Depth of an oxide trap from the gate-bias dependence of telegraph dwell times

Problem

The drain current of a silicon n-channel MOSFET switches between two levels as a single oxide trap captures and emits an electron. The trap lies at a distance x from the channel, in an oxide of thickness t_ox, and exchanges electrons with the channel alone. Derive x from the dependence of the two mean dwell times on the gate voltage V_g, find the form of the result in strong inversion, and evaluate it for a 5 nm oxide in moderate inversion.

Conventions

The elementary charge q is positive, k is Boltzmann's constant, T is the temperature and V_t = kT/q. The coordinate y is normal to the interface and points toward the gate: the silicon fills y < 0 and the oxide 0 < y < t_ox. The trap sits at y = x, and ξ = x/t_ox is its fractional depth.

The electrostatic potential φ(y) is zero in the neutral bulk of the silicon. The surface potential ψ_s = φ(0) is positive when the bands bend toward inversion. An electron at y has the electrostatic energy −qφ(y). Charges Q and capacitances C are per unit area, ε_s and ε_ox are the absolute permittivities of silicon and oxide, and a prime denotes the derivative of a function with respect to its argument.

The capture time τ_c is the mean time for which the trap stays empty, and the emission time τ_e is the mean time for which it stays filled. With derivatives taken at fixed temperature, define

L = ln(τ_c/τ_e),   m = −V_t dL/dV_g,   s = dψ_s/dV_g.

Premises

P1. Equilibrium. Source, drain and body are grounded, and the drain voltage that reads the current is taken in the limit of zero. Channel and body then share one Fermi level E_F, which is fixed relative to the band edges of the neutral bulk.

P2. Gate stack. The structure is planar and laterally uniform. The oxide has a uniform permittivity and carries no current. Apart from the trap it holds a charge density ρ_f(y) that does not change with bias, and there are no interface states. The gate is an ideal conductor, so that φ(t_ox) = V_g − φ_ms with a constant contact potential difference φ_ms.

P3. Trap. The trap is a point defect with two states, empty and filled, of degeneracies g₀ and g₁. Apart from the degeneracies, the free energy needed to add the electron is E_T = E_T0 − qφ(x), where φ is the potential calculated without the trap's own charge. The constant E_T0 includes the lattice relaxation and the interaction of the trap's charge with the charge it induces in gate and silicon. It is taken to be independent of V_g, as are g₀, g₁ and x.

P4. Kinetics. The trap exchanges electrons with the channel and with no other reservoir. At fixed bias an empty trap captures with a constant probability w_c per unit time, and a filled trap emits with a constant probability w_e per unit time, whatever its past.

P5. Silicon. The body is p-type with a uniform density N_A of fully ionised acceptors. Electrons and holes follow Boltzmann statistics in the local potential, and the intrinsic density is n_i. The bias is such that ψ_s > 0.

Solution

Step 1. Dwell times and occupancy

Let S(t) be the probability that a trap which is empty at time zero has stayed empty until time t. By P4, S(t + dt) = S(t)(1 − w_c dt), so dS/dt = −w_c S and S = exp(−w_c t). The length of an empty interval therefore has the probability density −dS/dt = w_c exp(−w_c t). Its mean and variance, with integrals from 0 to ∞, are

τ_c = ∫ t w_c exp(−w_c t) dt = 1/w_c,   ∫ (t − τ_c)² w_c exp(−w_c t) dt = τ_c².   (1)

The same argument for the filled state gives the mean τ_e = 1/w_e and the variance τ_e².

The probability f that the trap is filled grows by capture and falls by emission:

df/dt = (1 − f)/τ_c − f/τ_e.   (2)

This linear equation relaxes at the rate 1/τ_c + 1/τ_e to the stationary value f = τ_e/(τ_c + τ_e). In the stationary state, therefore,

(1 − f)/f = τ_c/τ_e.   (3)

Step 2. The ratio of the dwell times

By P4 the trap has a single reservoir, and by P1 that reservoir is in equilibrium at temperature T and chemical potential E_F. The stationary state of the trap is then the equilibrium state, and the grand canonical distribution applies. The empty state has the weight g₀ and the filled state the weight g₁ exp[−(E_T − E_F)/kT], so

f = g₁ exp[−(E_T − E_F)/kT] / (g₀ + g₁ exp[−(E_T − E_F)/kT]).   (4)

Form (1 − f)/f from (4), equate it to (3) and take the logarithm:

L = ln(g₀/g₁) + (E_T − E_F)/kT.   (5)

No expression for either rate was needed to reach (5). A tunnelling probability or an activation barrier may enter w_c and may depend on bias, but (5) requires the same factor to enter w_e, and it cancels from the ratio. By P1 and P3 the bias dependence of L is that of the potential φ(x) at the trap.

Step 3. The potential at the trap

In the oxide Poisson's equation reads ε_ox φ″ = −ρ_f, with φ(0) = ψ_s and φ(t_ox) = V_g − φ_ms. Let φ_f(y) be the solution of the same equation that vanishes at both faces of the oxide. It is fixed by ρ_f and so does not depend on bias. The difference φ − φ_f has zero second derivative and is the straight line through the two boundary values. Hence

φ(y) = ψ_s + (y/t_ox)(V_g − φ_ms − ψ_s) + φ_f(y).   (6)

Write the total charge in the silicon as −Q. The field vanishes in the neutral bulk, and its y component on the oxide side of the interface is −φ′(0). Gauss's law for the silicon then gives ε_ox φ′(0) = Q. Insert (6) and put C_ox = ε_ox/t_ox:

Q = C_ox [V_g − φ_ms − ψ_s + t_ox φ_f′(0)].

Define the flat-band voltage V_FB = φ_ms − t_ox φ_f′(0) and the voltage V_ox = Q/C_ox, which is the oxide voltage counted from its value at flat band. The last equation becomes

V_g = V_FB + ψ_s + V_ox.   (7)

By (7), V_g − φ_ms − ψ_s = V_ox − t_ox φ_f′(0). Equation (6) at y = x therefore gives

φ(x) = ψ_s + ξV_ox + φ₀,   (8)

where φ₀ = φ_f(x) − xφ_f′(0) is independent of bias. The trap thus follows the whole of any change in the surface potential and the fraction ξ of any change in the oxide voltage.

Step 4. The response s of the surface potential

In equilibrium Q is a function of ψ_s. Define the capacitance of the silicon as C_s = dQ/dψ_s. Differentiating (7) with respect to V_g gives 1 = s + (C_s/C_ox)s, or

s = C_ox/(C_ox + C_s).   (9)

The charge on the gate differs from Q by the fixed oxide charge, so the quasi-static gate capacitance is C_g = dQ/dV_g. Since Q = C_ox(V_g − V_FB − ψ_s), this is C_g = C_ox(1 − s), and

s = 1 − C_g/C_ox.   (10)

Equation (10) gives s from a quasi-static capacitance curve without the use of P5.

To calculate s from the doping, use P5. The bulk densities p₀ of holes and n₀ of electrons obey p₀ − n₀ = N_A and p₀n₀ = n_i², so p₀ = N_A/2 + √(N_A²/4 + n_i²). Define

φ_F = V_t ln(p₀/n_i),   r = n₀/p₀ = exp(−2φ_F/V_t),   u = φ/V_t.

The local densities are p = p₀ exp(−u) and n = n₀ exp(u), and the charge density is q(p − n − N_A). With N_A = p₀ − n₀, Poisson's equation in the silicon becomes

ε_s φ″ = qp₀ G′(u),   G′(u) = 1 − exp(−u) + r[exp(u) − 1],   (11)

where G is the integral of G′ that vanishes at u = 0:

G(u) = exp(−u) + u − 1 + r[exp(u) − u − 1].   (12)

Multiply (11) by φ′ = V_t du/dy and integrate from the bulk, where u and φ′ vanish, to the interface, where u = u_s = ψ_s/V_t. The left side gives ε_s φ′²/2, evaluated on the silicon side of the interface, and the right side gives kT p₀ G(u_s). Gauss's law gives Q = ε_s φ′ at the same place, and φ′ is positive for ψ_s > 0. Hence

Q = Q₀ √G(u_s),   Q₀ = √(2ε_s kT p₀).   (13)

Differentiation with respect to ψ_s = V_t u_s gives

C_s = Q₀ G′(u_s) / [2V_t √G(u_s)],   (14)

and (7) takes the form

V_g = V_FB + V_t u_s + (Q₀/C_ox) √G(u_s).   (15)

For u_s > 0 both terms of G′ in (11) are positive, so G is positive and increasing. The right side of (15) then increases without bound from V_FB, and each V_g > V_FB has one solution u_s. Also C_s is positive and finite, so (9) gives 0 < s < 1.

Step 5. The depth formula

Insert E_T = E_T0 − qφ(x) and (8) into (5), and multiply by V_t:

V_t L = K − ψ_s − ξV_ox.   (16)

Here K = V_t ln(g₀/g₁) + (E_T0 − E_F)/q − φ₀ collects the terms that are independent of V_g by P1, P2 and P3. Differentiate (16) with respect to V_g. The constant K drops out, dψ_s/dV_g = s by definition, and dV_ox/dV_g = 1 − s by (7). Therefore

m = s + ξ(1 − s).   (17)

Since s < 1, this can be solved for ξ. With m written out, the result is

x/t_ox = [−(kT/q) d ln(τ_c/τ_e)/dV_g − s] / (1 − s).   (18)

Equation (18) holds under P1 to P4 wherever s < 1. Premise P5 serves to establish that inequality and to calculate s. The trap energy and the degeneracies do not appear in (18), and the fixed oxide charge enters through V_FB in the calculation of s.

Two consequences follow from (17). First, 0 ≤ ξ ≤ 1 implies s ≤ m ≤ 1, with m = s for a trap at the interface and m = 1 for a trap at the gate. A slope outside this range is incompatible with the premises. Second, m is positive, so L falls and the occupancy f = 1/[1 + exp(L)] rises with V_g. Under the premises, the current level whose share of the time grows with V_g is therefore the filled state, which settles which dwell time is τ_e.

Step 6. The limit of strong inversion

The electron density at the surface is n_s = n₀ exp(u_s), so r exp(u_s) = n_s/p₀, and n_s reaches p₀ at ψ_s = 2φ_F. In this solution moderate inversion means 2φ_F < ψ_s < 2φ_F + 6V_t. Strong inversion means the limit of large u_s, in which the term r exp(u_s) dominates G.

By (13) and (14), C_s/C_ox = V_ox G′/(2V_t G). Equation (9) can then be written

s = 2V_t / (2V_t + V_ox G′/G).   (19)

As u_s grows, G and G′ are both dominated by r exp(u_s), so G′/G tends to 1, while V_ox = (Q₀/C_ox)√G grows without bound. Hence s tends to zero as 2V_t/V_ox, and (18) reduces to its first term:

x/t_ox → −(kT/q) d ln(τ_c/τ_e)/dV_g.   (20)

Let x_app = m t_ox be the apparent depth obtained by applying (20) at a finite bias. Multiplying (17) by t_ox and subtracting x gives

x_app − x = s(t_ox − x).   (21)

The apparent depth is thus too large for any trap inside the oxide. For x > 0 its relative error is s(1 − ξ)/ξ, and this is at most a chosen tolerance η when

s ≤ ηξ/(1 − ξ).   (22)

The condition for using (20) is therefore that s be small compared with ξ/(1 − ξ). It becomes stricter as the trap approaches the channel.

Step 7. Readings at two gate voltages

Let the dwell times be known at two gate voltages, labelled a and b, and let Δ denote the value at b minus the value at a. Define the chord slopes

m_av = −V_t ΔL/ΔV_g,   s_av = Δψ_s/ΔV_g.

They are the averages of m and s over the interval, so 0 < s_av < 1. Subtract (16) at a from (16) at b, and use ΔV_ox = ΔV_g − Δψ_s from (7):

−V_t ΔL = Δψ_s + ξ(ΔV_g − Δψ_s).

Division by ΔV_g gives m_av = s_av + ξ(1 − s_av), so

x/t_ox = (m_av − s_av)/(1 − s_av).   (23)

No expansion in ΔV_g was made, so (23) holds for an interval of any width on which the premises hold. Equation (21) carries over in the same way, with x_app = m_av t_ox and with s_av in place of s.

Step 8. Propagation of errors

The partial derivatives of (23) are

∂ξ/∂m_av = 1/(1 − s_av),   ∂ξ/∂s_av = −(1 − ξ)/(1 − s_av),   (24)

where the second uses 1 − m_av = (1 − ξ)(1 − s_av).

Suppose that each dwell time is the mean of N intervals. The intervals are independent by P4, so by (1) each mean has the relative variance 1/N. To first order in the fluctuations its logarithm has the variance 1/N. The difference ΔL contains four such independent logarithms and has the variance 4/N. With s_av treated as known, the first derivative in (24) gives the standard deviation of the depth:

σ_x = 2V_t t_ox / [√N |ΔV_g| (1 − s_av)].   (25)

An error in the flat-band voltage acts through s_av. By (15), ψ_s depends on V_g and V_FB through their difference, so ∂ψ_s/∂V_FB = −s and ∂s_av/∂V_FB = (s_a − s_b)/ΔV_g. At fixed readings, the second derivative in (24) then gives

∂x/∂V_FB = −(t_ox − x)(s_a − s_b) / [(1 − s_av) ΔV_g].   (26)

Step 9. Numerical illustration

Take a silicon nMOSFET with t_ox = 5 nm at T = 300 K. The static relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute), and its band gap is E_g = 1.12 eV (compiled value, Wing 2021). The following are assumed parameters of the model: an oxide relative permittivity of 3.9, N_A = 10¹⁷ cm⁻³, n_i = 10¹⁰ cm⁻³, V_FB = −0.80 V, and an intrinsic level at midgap. The depth found below is a result for this model transistor.

The readings are made up for the exercise, and each is taken as the mean of N = 10000 intervals.

Bias 1: V_g = 0.30 V, τ_c = 36.0 ms, τ_e = 10.0 ms, so L = 1.281.
Bias 2: V_g = 0.35 V, τ_c = 10.8 ms, τ_e = 11.5 ms, so L = -0.063.
Bias 3: V_g = 0.40 V, τ_c = 4.40 ms, τ_e = 13.8 ms, so L = -1.143.

The ratio τ_c/τ_e falls as V_g rises, as Step 5 requires.

(a) Electrostatics. The constants of the model are V_t = 25.85 mV, C_ox = 691 nF/cm², Q₀ = 29.3 nC/cm² and 2φ_F = 0.8334 V. Solve (15) for u_s at each bias, then take C_s from (14) and s from (9).

Bias 1: ψ_s = 0.8524 V, C_s/C_ox = 0.434, s = 0.697.
Bias 2: ψ_s = 0.8824 V, C_s/C_ox = 0.997, s = 0.501.
Bias 3: ψ_s = 0.9033 V, C_s/C_ox = 1.87, s = 0.348.

The quantity (ψ_s − 2φ_F)/V_t runs from 0.737 to 2.71, so all three points are in moderate inversion. At the surface the conduction-band edge lies above E_F by E_g/2 + q(φ_F − ψ_s). This is 2.84 kT at the highest bias, so the Fermi level stays inside the gap.

(b) Depth. Between biases 1 and 3, ΔV_g = 100 mV, ΔL = −2.424 and Δψ_s = 50.9 mV. The chord slopes are m_av = 0.6267 and s_av = 0.5090. Equation (23) gives

x/t_ox = (0.6267 − 0.5090)/(1 − 0.5090) = 0.240,

so x = 1.20 nm.

(c) Uncertainty. Equation (25) gives the statistical standard deviation σ_x = 0.053 nm. By (26), raising the assumed V_FB by 10 mV changes the extracted depth by −0.27 nm to first order.

(d) Consistency. By P3 the depth must be the same on each part of the bias range. Apply (23) to the two halves separately.

Biases 1 and 2: m_av = 0.695, s_av = 0.599, x = 1.19 nm, x_app = 3.47 nm.
Biases 2 and 3: m_av = 0.559, s_av = 0.419, x = 1.20 nm, x_app = 2.79 nm.

The two values of x agree within 3 percent. The apparent depth falls from the first half to the second, as (21) requires when s_av falls.

(e) Comparison with the strong-inversion form. For a tolerance η = 0.1, condition (22) demands s ≤ 0.0315, and all three values of s in (a) exceed this bound. Over the whole interval (20) gives x_app = 3.13 nm, more than twice the depth found in (b). The excess, s_av(t_ox − x) = 1.94 nm, comes from the motion of the surface potential. With that motion included, the trap of the model lies 1.20 nm from the channel.

The approach to the strong-inversion limit of Step 6 is shown in the figure, which plots the apparent depth (21) against V_g for the model transistor with t_ox = 5 nm and x = 1.20 nm, together with the two chord values from (d) at the midpoints of their intervals. Across moderate inversion, between the vertical lines, x_app falls steeply but stays well above x. It then approaches x slowly and comes within the tolerance η = 0.1 only far beyond that range, where s has fallen to 0.0315.

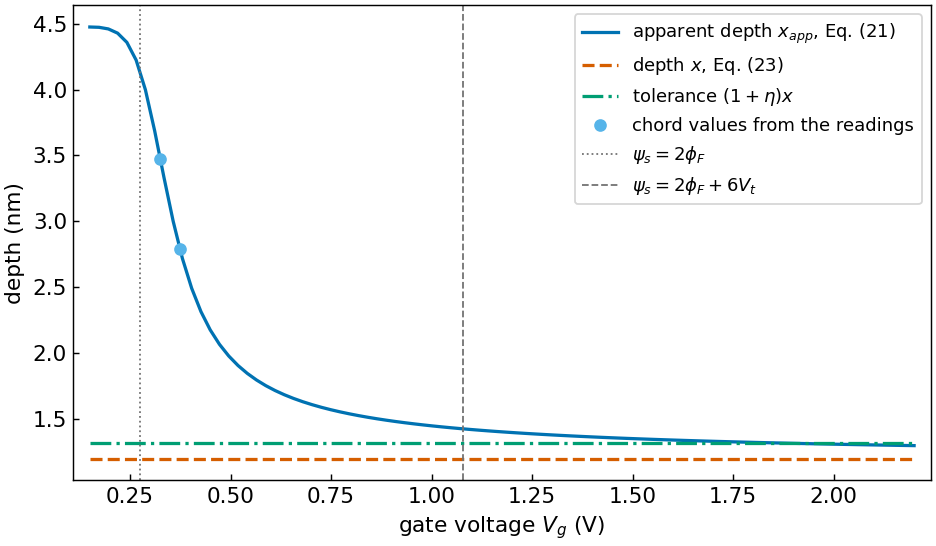

